\section*{The local pseudopotential force in reciprocal space}

In a periodic cell, the force that the electrons exert on an ion through a local pseudopotential is a single sum over reciprocal lattice vectors, formed from the form factor of that ion and the Fourier coefficients of the electron density. The term with zero wave vector contributes no force, and the repulsion between the ions adds minus the gradient of the Ewald sum.

\subsection*{Conventions and premises}

A cell of volume $\Omega$ is repeated by the lattice vectors $\mathbf L$ and holds $N_a$ ions at positions $\mathbf R_I$, together with $N$ electrons. The reciprocal lattice vectors $\mathbf G$ obey $e^{i\mathbf G\cdot\mathbf L}=1$, and $G=|\mathbf G|$. The symbol $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge, and $m$ is the electron mass. Energies are per cell, so moving an ion means moving all its periodic images with it. Potentials are potential energies of one electron. The electron number density $n$ is counted positive and, like every periodic function below, is expanded as
\begin{equation}\label{fourier}
n(\mathbf r)=\sum_{\mathbf G}n(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r},\qquad
n(\mathbf G)=\frac1\Omega\int_\Omega n(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r .
\end{equation}
Since the density is real, $n(-\mathbf G)=n^*(\mathbf G)$. Its mean value is $n(\mathbf G=0)=N/\Omega$. Four premises are used.

\begin{enumerate}
\item The ions are classical, occupy distinct positions and repel one another as point charges $Z_Iq_e$. The lattice is fixed, and the cell is neutral: $N=Z_{\rm tot}$, where $Z_{\rm tot}=\sum_I Z_I$.

\item Ion $I$ acts on the electrons through a local, spherical potential that moves rigidly with it,
\begin{equation}\label{phi}
\phi_I(r)=-\frac{Z_Ie^2}{r}+w_I(r),
\end{equation}
where $w_I$ is real, is integrable over space and vanishes beyond a finite radius.

\item The electronic state is described by finitely many real parameters $c$, which may be subject to constraints $g_\alpha(c)=0$. The density, the constraints and the energy $E_{\rm el}$ are differentiable functions of $c$ with no explicit dependence on the $\mathbf R_I$. Here $E_{\rm el}$ comprises the kinetic energy, the exchange--correlation energy and the $\mathbf G\ne0$ part of the Hartree energy. Apart from the mean value, the coefficients $n(\mathbf G)$ vanish outside a fixed finite set $\mathcal G$ of nonzero vectors, which contains $-\mathbf G$ along with $\mathbf G$.

\item The state makes the total energy stationary under the constraints, and it depends differentiably on the ion positions.
\end{enumerate}

A Kohn--Sham scheme with a fixed plane-wave basis, fixed occupations and a differentiable exchange--correlation functional of the valence density satisfies premise 3. The parameters are then the real and imaginary parts of the orbital coefficients, and the constraints express orthonormality. Orbitals with wave vectors no longer than $G_c$ give a density with $G\le2G_c$, because each wave vector of the density is a difference of two wave vectors of one orbital. Premise 4 then requires self-consistency.

\subsection*{Statement}

For $G\neq0$ define the form factor, the Fourier transform of $\phi_I$ divided by $\Omega$:
\begin{equation}\label{form}
v_I(G)=-\frac{4\pi Z_Ie^2}{\Omega G^2}+\frac{4\pi}{\Omega G}\int_0^\infty w_I(r)\,r\sin(Gr)\,dr .
\end{equation}
Under premises 1 to 4 the total energy is
\begin{equation}\label{total}
E=E_{\rm el}+E_{\rm loc}+E_0+E_{\rm Ew}.
\end{equation}
The local pseudopotential energy is
\begin{equation}\label{eloc}
E_{\rm loc}=\Omega\sum_{\mathbf G\in\mathcal G}n^*(\mathbf G)\,V(\mathbf G),\qquad
V(\mathbf G)=\sum_I v_I(G)\,e^{-i\mathbf G\cdot\mathbf R_I}.
\end{equation}
The $\mathbf G=0$ terms leave a remainder that is independent of the ion positions,
\begin{equation}\label{ezero}
E_0=\frac N\Omega\sum_I\int w_I(r)\,d^3r .
\end{equation}
The Ewald energy is
\begin{equation}\label{eew}
E_{\rm Ew}=\frac{e^2}2\sum_{I\ne J}Z_IZ_J\,\psi(\mathbf R_I-\mathbf R_J)+\frac{e^2}2\,\xi\sum_IZ_I^2 ,
\end{equation}
where $\xi=\lim_{r\to0}[\psi(\mathbf r)-1/r]$ is a constant of the lattice and, for any $\eta>0$,
\begin{equation}\label{psi}
\psi(\mathbf r)=\sum_{\mathbf L}\frac{\operatorname{erfc}(\eta|\mathbf r+\mathbf L|)}{|\mathbf r+\mathbf L|}
+\frac{4\pi}\Omega\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\eta^2}}{G^2}\cos(\mathbf G\cdot\mathbf r)-\frac\pi{\Omega\eta^2}.
\end{equation}

The force on ion $I$ is $\mathbf F_I=-dE/d\mathbf R_I=\mathbf F_I^{\rm loc}+\mathbf F_I^{\rm Ew}$, with the \emph{local pseudopotential force}
\begin{equation}\label{floc}
\boxed{\;\mathbf F_I^{\rm loc}=\Omega\sum_{\mathbf G\in\mathcal G}i\,\mathbf G\,v_I(G)\,e^{-i\mathbf G\cdot\mathbf R_I}\,n^*(\mathbf G)\;}
\end{equation}
and the Ewald force
\begin{equation}\label{few}
\begin{split}
\mathbf F_I^{\rm Ew}=e^2Z_I\sum_{J\ne I}Z_J\Biggl\{&\sum_{\mathbf L}\left[\frac{\operatorname{erfc}(\eta d)}{d}+\frac{2\eta}{\sqrt\pi}e^{-\eta^2d^2}\right]\frac{\mathbf d}{d^2}\\
&+\frac{4\pi}\Omega\sum_{\mathbf G\ne0}\frac{\mathbf G}{G^2}\,e^{-G^2/4\eta^2}\sin(\mathbf G\cdot\mathbf R_{IJ})\Biggr\}.
\end{split}
\end{equation}
Here $\mathbf R_{IJ}=\mathbf R_I-\mathbf R_J$, $\mathbf d=\mathbf R_{IJ}+\mathbf L$ and $d=|\mathbf d|$. No derivative of the density appears in the force.

\subsection*{Proof}

\paragraph{Step 1: the electron--ion energy in reciprocal space.}
Lattice sums of $1/r$ diverge. We therefore replace $1/r$ by $e^{-\mu r}/r$ in the electron--electron and ion--ion interactions and in the first term of \eqref{phi}, and define the energy as the limit $\mu\to0$ of the total.

Let $b(r)$ be a spherical function that is integrable over space. The Fourier coefficient of its periodic repetition about a point $\mathbf R$ is
\begin{equation}\label{unfold}
\frac1\Omega\int_\Omega\sum_{\mathbf L}b(|\mathbf r-\mathbf R-\mathbf L|)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r
=\frac{e^{-i\mathbf G\cdot\mathbf R}}\Omega\,\frac{4\pi}G\int_0^\infty b(r)\,r\sin(Gr)\,dr .
\end{equation}
To see this, substitute $\mathbf r'=\mathbf r-\mathbf R-\mathbf L$ in each term. The phase becomes $e^{-i\mathbf G\cdot\mathbf R}e^{-i\mathbf G\cdot\mathbf r'}$, because $e^{-i\mathbf G\cdot\mathbf L}=1$, and the shifted cells fill all space once. The integral of $e^{-i\mathbf G\cdot\mathbf r'}$ over directions is $4\pi\sin(Gr')/(Gr')$, which gives the right-hand side. At $G=0$ the ratio $\sin(Gr)/G$ is replaced by $r$.

For the damped Coulomb kernel the radial integral is
\begin{equation}\label{yukawa}
\frac{4\pi}G\int_0^\infty e^{-\mu r}\sin(Gr)\,dr=\frac{4\pi}{G^2+\mu^2}.
\end{equation}
The potential of all ions, $V(\mathbf r)=\sum_{I,\mathbf L}\phi_I(|\mathbf r-\mathbf R_I-\mathbf L|)$, thus has the coefficients $V(\mathbf G)$ of \eqref{eloc}, with $G^2+\mu^2$ in place of $G^2$ in the first term of \eqref{form}. The form factor is real and depends on the length of $\mathbf G$ but not on its direction. The position of the ion enters through the phase factor alone.

Inserting the two Fourier series in the electron--ion energy and using the orthogonality of plane waves over the cell gives
\begin{equation}\label{parseval}
\int_\Omega n(\mathbf r)V(\mathbf r)\,d^3r
=\Omega\sum_{\mathbf G}n(-\mathbf G)V(\mathbf G)
=\Omega\sum_{\mathbf G}n^*(\mathbf G)V(\mathbf G).
\end{equation}
The terms with $\mathbf G\ne0$ are finite in number and each has a limit as $\mu\to0$. Their sum tends to $E_{\rm loc}$.

\paragraph{Step 2: the term $\mathbf G=0$.}
The form factor \eqref{form} diverges as $G^{-2}$, so the factor $\mathbf G$ in \eqref{floc} is not by itself a reason to omit $\mathbf G=0$. At finite $\mu$, three contributions to the energy have to be collected. The first is the $\mathbf G=0$ term of \eqref{parseval},
\begin{equation}\label{zeroei}
N\,V(\mathbf G=0)=-\frac{4\pi e^2NZ_{\rm tot}}{\Omega\mu^2}+E_0 .
\end{equation}
The second comes from the Hartree energy. By \eqref{yukawa} and the convolution theorem this energy is $2\pi e^2\Omega\sum_{\mathbf G}|n(\mathbf G)|^2/(G^2+\mu^2)$, and its $\mathbf G=0$ term is $2\pi e^2N^2/(\Omega\mu^2)$.

The third comes from the ion--ion energy. By \eqref{unfold} and \eqref{yukawa}, the periodic sum of the damped kernel has the mean value $4\pi/(\Omega\mu^2)$. Separate this mean by writing
\begin{equation}\label{psimu}
\sum_{\mathbf L}\frac{e^{-\mu|\mathbf r+\mathbf L|}}{|\mathbf r+\mathbf L|}=\frac{4\pi}{\Omega\mu^2}+\psi_\mu(\mathbf r).
\end{equation}
The mean enters with the weight $e^2Z_IZ_J/2$ for every ordered pair of ions. This includes $I=J$, which describes the interaction of an ion with its own images. The total is $2\pi e^2Z_{\rm tot}^2/(\Omega\mu^2)$.

The three divergent parts add up to
\begin{equation}\label{cancel}
\frac{2\pi e^2}{\Omega\mu^2}\left(N^2-2NZ_{\rm tot}+Z_{\rm tot}^2\right)=\frac{2\pi e^2}{\Omega\mu^2}\,(N-Z_{\rm tot})^2=0
\end{equation}
by neutrality. What remains of the $\mathbf G=0$ terms is $E_0$. It contains $N$, $\Omega$ and the integrals of the $w_I$, none of which changes when an ion moves in a fixed cell. It therefore gives no force.

\paragraph{Step 3: the Ewald sum.}
The function $\psi_\mu$ has zero mean and, for $\mathbf G\ne0$, the coefficients $4\pi/[\Omega(G^2+\mu^2)]$. Define $\psi$ as the periodic function with zero mean and the coefficients $4\pi/(\Omega G^2)$. The two sets of coefficients differ by at most $4\pi\mu^2/(\Omega G^4)$, and $G^{-4}$ is summable over a three-dimensional lattice. Hence $\psi_\mu-\psi$ tends to zero uniformly, and the pairs $I\ne J$ give the first term of \eqref{eew}.

For $I=J$ the term $\mathbf L=0$ of \eqref{psimu} must be left out, since a point charge does not act on itself. What is left besides the mean is $\lim_{r\to0}[\psi_\mu(\mathbf r)-e^{-\mu r}/r]$. Because $(1-e^{-\mu r})/r\to\mu$ as $r\to0$, this tends to $\xi$ as $\mu\to0$, and it gives the second term of \eqref{eew}.

To obtain \eqref{psi}, apply \eqref{unfold} to $b(r)=\operatorname{erfc}(\eta r)/r$. One integration by parts leads to a Gaussian integral:
\begin{equation}\label{erfc}
\begin{split}
\frac{4\pi}G\int_0^\infty\operatorname{erfc}(\eta r)\sin(Gr)\,dr
&=\frac{4\pi}{G^2}\left[1-\frac{2\eta}{\sqrt\pi}\int_0^\infty e^{-\eta^2r^2}\cos(Gr)\,dr\right]\\
&=\frac{4\pi}{G^2}\left(1-e^{-G^2/4\eta^2}\right).
\end{split}
\end{equation}
The limit of this expression at $G=0$ is $\pi/\eta^2$. For $\mathbf G\neq0$, the second sum in \eqref{psi} supplies the Gaussian part that \eqref{erfc} lacks, so that the coefficients add up to $4\pi/(\Omega G^2)$. The constant in \eqref{psi} removes the mean of the first sum. The right-hand side of \eqref{psi} therefore has the Fourier coefficients of $\psi$, whatever the value of $\eta$. This completes the proof of the energy \eqref{total}.

\paragraph{Step 4: the change of the electronic state drops out.}
Let $X$ be one Cartesian coordinate of one ion. The energy depends on $X$ explicitly and through the state $c(X)$, so that
\begin{equation}\label{chain}
\frac{dE}{dX}=\left(\frac{\partial E}{\partial X}\right)_{c}+\sum_j\frac{\partial E}{\partial c_j}\frac{dc_j}{dX}.
\end{equation}
Stationarity under the constraints means that there are Lagrange multipliers $\lambda_\alpha$ with $\partial E/\partial c_j=\sum_\alpha\lambda_\alpha\,\partial g_\alpha/\partial c_j$. The last term of \eqref{chain} is then
\begin{equation}\label{hf}
\sum_\alpha\lambda_\alpha\sum_j\frac{\partial g_\alpha}{\partial c_j}\frac{dc_j}{dX}
=\sum_\alpha\lambda_\alpha\,\frac{d}{dX}\,g_\alpha\bigl(c(X)\bigr)=0 .
\end{equation}
The first equality holds because the constraints have no explicit dependence on $X$, and the second because they are satisfied at every $X$. This is the Hellmann--Feynman theorem for a variational state: the force is minus the derivative of the energy at fixed $c$, and hence at fixed density. In that derivative $E_{\rm el}$ contributes nothing, by premise 3, and $E_0$ contributes nothing, by Step 2. The terms $E_{\rm loc}$ and $E_{\rm Ew}$ remain.

\paragraph{Step 5: the local force.}
The sum in \eqref{eloc} is finite, and the set $\mathcal G$ does not move with the ions, so the sum may be differentiated term by term. The position $\mathbf R_I$ occurs in one phase factor of $V(\mathbf G)$, and
\begin{equation}\label{phase}
-\frac{\partial}{\partial\mathbf R_I}\,e^{-i\mathbf G\cdot\mathbf R_I}=i\,\mathbf G\,e^{-i\mathbf G\cdot\mathbf R_I}.
\end{equation}
Multiplying by $\Omega\,v_I(G)\,n^*(\mathbf G)$ and summing over $\mathcal G$ gives \eqref{floc}.

\paragraph{Step 6: the Ewald force.}
The second term of \eqref{eew} is independent of the ion positions. In the first, ion $I$ occurs once as the first and once as the second member of each of its pairs. As $\psi$ is even, the two occurrences contribute equally and cancel the factor $1/2$:
\begin{equation}\label{gradpsi}
\mathbf F_I^{\rm Ew}=-e^2Z_I\sum_{J\ne I}Z_J\,\nabla\psi(\mathbf R_{IJ}).
\end{equation}
The terms of both sums in \eqref{psi}, and their gradients, fall off like Gaussians. Away from the lattice points the sums can therefore be differentiated term by term, with
\begin{equation}\label{derfc}
-\frac{d}{dr}\frac{\operatorname{erfc}(\eta r)}r=\frac1r\left[\frac{\operatorname{erfc}(\eta r)}r+\frac{2\eta}{\sqrt\pi}e^{-\eta^2r^2}\right]
\end{equation}
and $-\nabla\cos(\mathbf G\cdot\mathbf r)=\mathbf G\sin(\mathbf G\cdot\mathbf r)$. The result is \eqref{few}, and the statement is proved.

\subsection*{Consequences}

\paragraph{Real form and cost.}
The terms $\mathbf G$ and $-\mathbf G$ of \eqref{floc} are complex conjugates of each other, so the force is real. Since $\operatorname{Re}(iz^*)=\operatorname{Im}z$ for any complex $z$,
\begin{equation}\label{freal}
\mathbf F_I^{\rm loc}=2\Omega\sum_{\mathbf G\in\mathcal G_+}\mathbf G\,v_I(G)\operatorname{Im}\left[n(\mathbf G)\,e^{i\mathbf G\cdot\mathbf R_I}\right],
\end{equation}
where $\mathcal G_+$ holds one vector of each pair $\pm\mathbf G$. Given the density and the form factors, evaluating this sum for all ions takes a number of operations proportional to $N_aN_G$, with $N_G$ the number of vectors in $\mathcal G$. Each reciprocal lattice point occupies the volume $(2\pi)^3/\Omega$. At fixed cutoff and fixed volume per ion, $N_G$ thus grows as $N_a$, and the cost grows as $N_a^2$.

\paragraph{Action and reaction.}
Let $V_I(\mathbf r)$ be the periodic potential of ion $I$, restricted to the wave vectors in $\mathcal G$. Its gradient has the coefficients $i\mathbf G\,v_I(G)e^{-i\mathbf G\cdot\mathbf R_I}$. Reading \eqref{parseval} from right to left turns \eqref{floc} into
\begin{equation}\label{realspace}
\mathbf F_I^{\rm loc}=\int_\Omega n(\mathbf r)\,\nabla V_I(\mathbf r)\,d^3r .
\end{equation}
The Fourier components omitted from $V_I$ would add nothing to this integral, since the density has no nonzero wave vector outside $\mathcal G$. The ion therefore exerts the total force $-\int_\Omega n\nabla V_I\,d^3r$ on the electrons, and it receives the opposite force.

\paragraph{Sum rule.}
Suppose in addition that a rigid translation of the electronic state by any vector $\mathbf t$ gives an admissible state with the same $E_{\rm el}$. With the ions held fixed, the translation multiplies $n^*(\mathbf G)$ by $e^{i\mathbf G\cdot\mathbf t}$. By premise 4 the energy does not change to first order in $\mathbf t$, so
\begin{equation}\label{sumrule}
0=\frac{\partial E_{\rm loc}}{\partial\mathbf t}\bigg|_{\mathbf t=0}
=\Omega\sum_{\mathbf G\in\mathcal G}i\,\mathbf G\,V(\mathbf G)\,n^*(\mathbf G)=\sum_I\mathbf F_I^{\rm loc}.
\end{equation}
The Ewald forces add up to zero separately, because $\nabla\psi$ is odd and the terms of \eqref{gradpsi} cancel in pairs.

\subsection*{The force with Lindhard screening}

Consider a model in which $E_{\rm el}$ is expanded to second order about the uniform, spin-degenerate electron gas at zero temperature, and in which exchange and correlation are omitted. The Fermi wave number is $k_F=(3\pi^2N/\Omega)^{1/3}$. By first-order perturbation theory, noninteracting electrons respond to a potential $U$ with $n(\mathbf G)=\chi_0(G)U(\mathbf G)$, where
\begin{equation}\label{chi0}
\chi_0(G)=-\frac{8m}{\hbar^2}\,\mathcal P\!\!\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\,\frac1{G^2+2\,\mathbf p\cdot\mathbf G}
=-\frac{mk_F}{\pi^2\hbar^2}\,f\!\left(\frac G{2k_F}\right)
\end{equation}
is the Lindhard function and $\mathcal P$ denotes the principal value. Integration over directions, with $y=p/k_F$ and $x=G/2k_F$, gives
\begin{equation}\label{lind}
f(x)=\frac1{2x}\int_0^1y\ln\left|\frac{x+y}{x-y}\right|dy
=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right| .
\end{equation}
The second form follows from the antiderivative $xy+\tfrac12(y^2-x^2)\ln|(x+y)/(x-y)|$. The integrand is positive, so $\chi_0<0$.

Minimising the kinetic energy plus $\Omega\sum_{\mathbf G} n^*(\mathbf G)U(\mathbf G)$ must reproduce $n=\chi_0U$. This fixes the second-order kinetic energy as $-\tfrac12\Omega\sum_{\mathbf G}|n(\mathbf G)|^2/\chi_0(G)$. Adding the Hartree energy gives
\begin{equation}\label{eel}
E_{\rm el}=E_{\rm u}-\frac\Omega2\sum_{\mathbf G\in\mathcal G}\frac{|n(\mathbf G)|^2}{\chi(G)},\qquad
\chi=\frac{\chi_0}\epsilon,\qquad
\epsilon(G)=1-\frac{4\pi e^2}{G^2}\chi_0(G),
\end{equation}
where $E_{\rm u}$ is the energy of the uniform gas. The parameters $c$ are now the real and imaginary parts of $n(\mathbf G)$ on $\mathcal G_+$. They are unconstrained, and premise 3 holds. Completing the square gives
\begin{equation}\label{square}
E_{\rm el}+E_{\rm loc}=E_{\rm u}+E_{\rm bs}-\frac\Omega2\sum_{\mathbf G\in\mathcal G}\frac{|n(\mathbf G)-\chi(G)V(\mathbf G)|^2}{\chi(G)},
\end{equation}
with the band-structure energy
\begin{equation}\label{ebs}
E_{\rm bs}=\frac\Omega2\sum_{\mathbf G\in\mathcal G}\chi\,|V(\mathbf G)|^2
=\frac\Omega2\sum_{\mathbf G\in\mathcal G}\chi\sum_{I,J}v_Iv_J\cos(\mathbf G\cdot\mathbf R_{IJ}).
\end{equation}
As $\chi<0$, the energy is least at $n(\mathbf G)=\chi(G)V(\mathbf G)$. This density is a smooth function of the ion positions, so premise 4 holds too. If the density misses the minimum by $\delta n$, the energy \eqref{square} is in error at second order in $\delta n$, whereas the force \eqref{floc}, being linear in the density, is in error at first order.

Inserting $n^*=\chi\sum_Jv_Je^{i\mathbf G\cdot\mathbf R_J}$ in \eqref{floc} produces the factor $ie^{-i\mathbf G\cdot\mathbf R_{IJ}}=\sin(\mathbf G\cdot\mathbf R_{IJ})+i\cos(\mathbf G\cdot\mathbf R_{IJ})$. The cosine terms cancel between $\mathbf G$ and $-\mathbf G$, which leaves
\begin{equation}\label{flin}
\mathbf F_I^{\rm loc}=\Omega\sum_{J\ne I}\sum_{\mathbf G\in\mathcal G}\mathbf G\,\chi(G)\,v_I(G)\,v_J(G)\sin(\mathbf G\cdot\mathbf R_{IJ}).
\end{equation}
The same expression results from differentiating \eqref{ebs}, where each pair of ions occurs twice. The derivative at fixed density thus equals the derivative of the minimised energy, as Step 4 requires.

\subsection*{Numerical illustration: an empty-core model of bcc sodium}

The model of sodium is a body-centred cubic lattice with an assumed lattice constant $a=4.2$~\AA, an assumed valence $Z=1$ and an assumed core radius $r_c=0.9$~\AA. All numbers below are results of this model.

The Ashcroft empty-core potential is zero for $r<r_c$ and equals $-Ze^2/r$ outside. In \eqref{phi} this means $w=Ze^2/r$ inside the core and $w=0$ outside it. The second term of \eqref{form} is then $4\pi Ze^2[1-\cos(Gr_c)]/(\Omega G^2)$, so that
\begin{equation}\label{ashcroft}
v(G)=-\frac{4\pi Ze^2}{\Omega G^2}\cos(Gr_c),\qquad \int w\,d^3r=2\pi Ze^2r_c^2 .
\end{equation}

Take the cubic cell, $\Omega=a^3$, with ion 1 at the origin and ion 2 at $(a/2+u,\,a/2,\,a/2)$. The cell holds $N=2Z$ electrons, which gives $k_F=0.928$~\AA$^{-1}$. The reciprocal vectors are $\mathbf G=(2\pi/a)(h,k,l)$ with integer $h$, $k$, $l$; put $s=h^2+k^2+l^2$. For the shortest of them, $s=1$, the dielectric function is $\epsilon=1.74$. Let $\mathcal G$ consist of the nonzero vectors with $|h|,|k|,|l|\le2$.

An integer and its square have the same parity, so $\sin(\mathbf G\cdot\mathbf R_{21})=(-1)^s\sin(2\pi hu/a)$. From \eqref{eel}, $4\pi e^2\chi/G^2=1/\epsilon-1$. With these two relations and \eqref{ashcroft}, the $x$ component of \eqref{flin} for ion 2 becomes
\begin{equation}\label{fbcc}
F^{\rm loc}_{2x}=-\frac{2Z^2e^2}{a^2}\sum_{\mathbf G\in\mathcal G}(-1)^s\,\frac hs\,C_s\sin\frac{2\pi hu}a,\qquad
C_s=\left(1-\frac1{\epsilon(G)}\right)\cos^2(Gr_c).
\end{equation}
The $y$ and $z$ components of both forces vanish by mirror symmetry, and ion 1 feels the opposite force.

Choose the displacement $u=0.1$~\AA. Evaluate the Ewald force \eqref{few} with the nonzero reciprocal vectors that have $|h|,|k|,|l|\le4$ and with the block of $4\times4\times4$ images of ion 1 that surrounds the body centre. For $\eta=2/a$ the real-space and reciprocal-space parts are $-46.49$ and $-34.65$~meV/\AA. For $\eta=3/a$ they are $-3.70$ and $-77.44$~meV/\AA, with the same sum, as Step 3 requires.

The table compares the forces on ion 2 with the central differences $-[E(u+\delta)-E(u-\delta)]/(2\delta)$ of the energies $E_{\rm bs}$, $E_{\rm Ew}$ and their sum, for $\delta=0.001$~\AA. The differences include the readjustment of the density at each displaced position, while the force formula uses the density at $u$ alone.

\begin{center}
\begin{tabular}{lrr}
\hline
Contribution & Formula (meV/\AA) & Difference (meV/\AA)\\
\hline
Local, \eqref{fbcc} & $14.13$ & $14.13$\\
Ewald, \eqref{few} & $-81.14$ & $-81.14$\\
Total & $-67.01$ & $-67.01$\\
\hline
\end{tabular}
\end{center}

The two columns agree. Enlarging $\mathcal G$ to $|h|,|k|,|l|\le3$ gives a local force of $14.31$~meV/\AA. The Ewald force pulls the ion back to the body centre. The local force points along the displacement and cancels 17.4 percent of the Ewald force, so the total is a restoring force.

The terms linear in $u$ give the stiffness of this displacement. The Fourier coefficients of $\psi$ imply $\nabla^2\psi=4\pi/\Omega$ away from the lattice points. At the body centre, cubic symmetry makes the gradient of $\psi$ vanish and its three second derivatives along the axes equal, so each is $4\pi/(3\Omega)$. By \eqref{gradpsi}, the Ewald force to first order is $-K_0u$, with $K_0=4\pi Z^2e^2/(3\Omega)$. In \eqref{fbcc}, expand the sine and replace $h^2$ by $s/3$, which the cubic symmetry of $\mathcal G$ permits. The total force is odd in $u$, and therefore
\begin{equation}\label{stiff}
F_{2x}=-Ku+O(u^3),\qquad K=K_0(1+\sigma),\qquad \sigma=\sum_{\mathbf G\in\mathcal G}(-1)^sC_s .
\end{equation}
The model gives $K_0=0.814$~eV/\AA$^2$, $\sigma=-0.174$ and $K=0.672$~eV/\AA$^2$.

The expansion \eqref{stiff} keeps only the linear term $-Ku$, which the figure compares with the local force \eqref{fbcc}, the Ewald force \eqref{few} and their sum as functions of $u$, at fixed $a=4.2$~\AA\ and $r_c=0.9$~\AA. Over the whole range the local force opposes the Ewald force and cancels only a part of it. The total follows $-Ku$ at small displacements, then falls below it in magnitude and returns towards zero as ion 2 approaches the face centre at $u=a/2$.

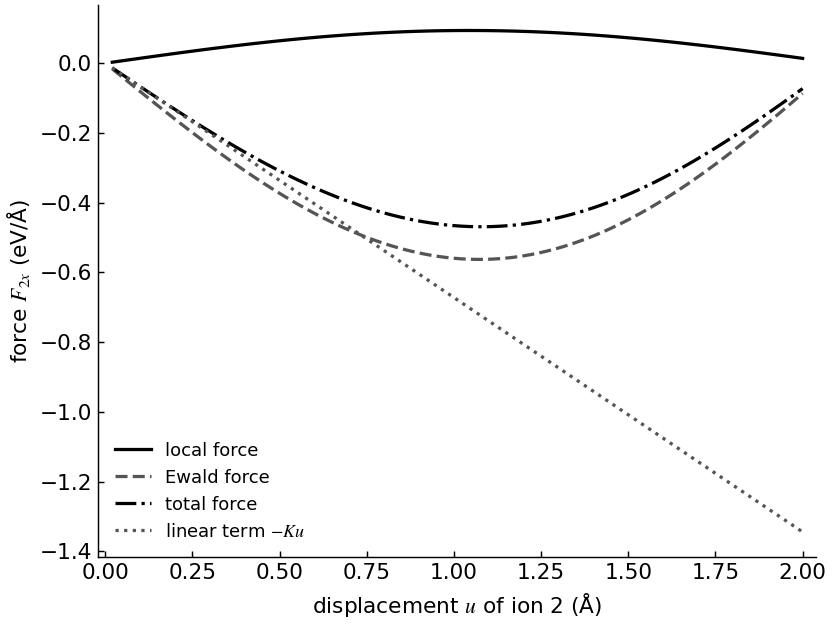

Let the ions, each of mass $M=22.99$~amu, move classically under these forces. The two forces are opposite, so the relative displacement obeys $M\ddot u=-2Ku$ to first order. Corner and centre ions move in antiphase, which is the lattice vibration of wave vector $(2\pi/a)(1,0,0)$, the point H of the bcc Brillouin zone. Its frequency is $\nu=(2\pi)^{-1}\sqrt{2K/M}$. The Ewald force alone would give 4.16~THz, and the local pseudopotential force lowers the frequency of the model to 3.78~THz.